Step size and jitter from a bang-bang delay-locked loop

LECTURER: Here is a model delay-locked loop in a DRAM interface. Each cycle, a binary detector says whether the feedback clock edge is late or early against the reference. A late decision shortens the delay line by one step q, and an early one lengthens it by q. The exercise asks for three quantities: the rms input jitter s, the step q in picoseconds, and the rms tracking jitter σ. The data were made up for the exercise and rounded as readings would be.

Run A, delay line frozen: the feedback edge is shifted late by d = 3 ps from the detector's balance point. Of N = 20000 decisions, a fraction p = 0.771 are late.

Run B, loop closed: the delay code k is logged for M = 200000 consecutive cycles, counted from the balanced code. Its mean square is V = 25.4.

STUDENT: Run B is in code steps. You can't get picoseconds out of that.

LECTURER: Not from run B alone. Run A supplies the time scale. First, the premises. Let e be the timing error set by the delay code, positive when late, so e = qk. The detector sees e + j, where j is Gaussian with zero mean and rms s, independent from cycle to cycle and independent of the present e. Each decision acts before the next comparison, so there is no extra latency:

eₙ₊₁ = eₙ − q sgn(eₙ + jₙ)

By tracking jitter I mean the rms value σ of e, without j.

STUDENT: A sign function has no gain. It's flat everywhere except at a jump.

LECTURER: Its average over j does have one. At fixed e, the mean decision is the probability of "late" minus that of "early". For a symmetric Gaussian and e > 0 this difference is the probability that j lies between −e and e; for e < 0 it is minus the probability that j lies between e and −e. In both cases

⟨sgn(e + j)⟩ = erf(e/(s√2))

The slope at e = 0 is the linearised gain:

K = √(2/π)/s

STUDENT: Then run A is easy. The mean decision is m = 2p − 1, so K = m/d.

LECTURER: That is the slope of a chord, and K is the slope of the tangent at zero. For e > 0 the error function bends downwards, so the chord is too shallow and the inferred s too large. Your way gives s = 4.42 ps. Instead, solve the full relation for u = d/s:

erf(u/√2) = 2p − 1

The root is u = 0.742, hence s = d/u = 4.04 ps.

The plot below shows the mean decision against the timing error e for s fixed at 4.04 ps, together with the tangent at zero and your chord. The full curve and the chord both pass through the run A point at 3 ps, but the chord is less steep than the tangent, whose slope is K.

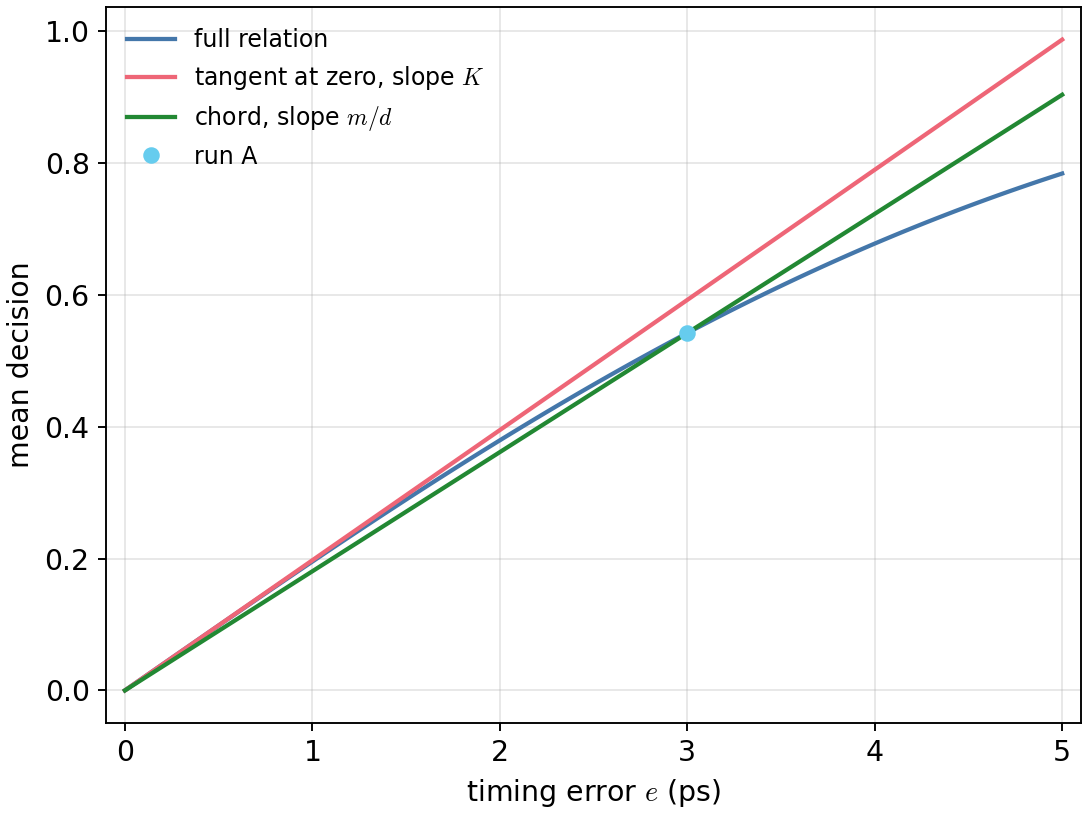

STUDENT: Now you'll use the linear gain in run B, after telling me off for using it in run A?

LECTURER: Yes, under the premise q ≪ s, and we'll check the outcome without linearising. Square the update and average over a long steady run. The mean square of e no longer changes, so

0 = −2q⟨e sgn(e + j)⟩ + q²

With the linearised gain, ⟨e sgn(e + j)⟩ = Kσ². Therefore

σ² = ½q/K = √(π/8) q s

Since σ² = q²V, the log gives the ratio of the two unknowns:

V = √(π/8) s/q

With s from run A, we get

q = √(π/8) s/V = 0.0997 ps
σ = q√V = √(π/8) s/√V = 0.503 ps

STUDENT: And if the linear step has spoiled the answer?

LECTURER: Treat the code as a random walk on the integers. At code k the probability of a late decision is

P(k) = ½[1 + erf(kq/(s√2))]

The stationary probabilities w(k) add up to 1 and obey

w(k) = P(k+1) w(k+1) + [1 − P(k−1)] w(k−1)

I solved these equations numerically for codes from −30 to 30, with the inferred q/s. The mean square of k comes out as 25.6, against the datum 25.4. The difference is 0.77 % of V. Let's see how that compares with the sampling error.

STUDENT: Start with run A. The fraction p is a count divided by N, so its standard error is √(p(1 − p)/N).

LECTURER: Right, because the decisions are independent when the line is frozen. That gives δp = 0.0030. Rounding p to its last digit shifts it by at most 0.0005, which is less than δp, so I carry the sampling error alone. Now differentiate p = ½[1 + erf(u/√2)]:

δp = exp(−u²/2) δu/√(2π)

As s = d/u with d taken as exact, the relative error of s has the size of that of u:

a = δs/s = √(2π) exp(u²/2) δp/u = 1.3 %

STUDENT: For run B, I have 200000 samples of a Gaussian variable. The relative error of its mean square is √(2/M), which is 0.32 %.

LECTURER: That holds for independent samples. Here each code differs from the previous one by a single step. In the linearised loop, the mean of kₙ₊₁ at given kₙ is ρkₙ, with

ρ = 1 − qK = 1 − ½/V

The last form follows from V = σ²/q² = ½/(qK). The correlation over l cycles is ρˡ. Keep your premise that the codes are jointly Gaussian, with zero mean. Then the covariance of k² at two cycles l apart is 2ρ²ˡV², and the variance of the averaged k² is

(δV)² = (2/M)V²[1 + 2 Σ (1 − l/M) ρ²ˡ], l = 1 to M − 1

Replacing each factor 1 − l/M by 1 and extending the sum to infinity can only enlarge the result. This gives an upper estimate, which I use:

b = δV/V = √[(2/M)(1 + ρ²)/(1 − ρ²)] = 2.2 %

STUDENT: So my error bar was too small by a factor of 7.1.

LECTURER: Yes. The shift found from the random walk is smaller than b, and so is the relative rounding error of V, at most 0.20 %.

STUDENT: Then I can finish. I have errors for s and q, and σ² = √(π/8) q s, so I add their relative errors in quadrature and halve the result.

LECTURER: First write out the error of q. To first order, with signed errors,

δq/q = δs/s − δV/V

The two runs are independent, so the relative standard error of q is √(a² + b²) = 2.6 %. But the same δs sits in both s and q. Their relative errors have covariance a² and correlation coefficient a/√(a² + b²) = 0.51. Your quadrature leaves that out.

STUDENT: Put it in, then. The relative variance of σ is a quarter of a² + (a² + b²) + 2a².

LECTURER: Which is a² + b²/4. You can confirm it directly from σ = √(π/8) s/√V:

δσ/σ = δs/s − ½ δV/V

Hence the relative standard error of σ is √(a² + b²/4) = 1.7 %. Your first version would have given 1.5 %, which is too small.

STUDENT: So the answers, with one standard error each, are:

s = 4.04 ± 0.053 ps
q = 0.0997 ± 0.0026 ps
σ = 0.503 ± 0.0087 ps

And if I want a better q, do I run A or B for longer?

LECTURER: Compare a² with b². Here b is the larger, so doubling M lowers the variance of q by more than doubling N does. For σ the comparison is between a² and b²/4, and there a is the larger. So for σ, doubling N helps more.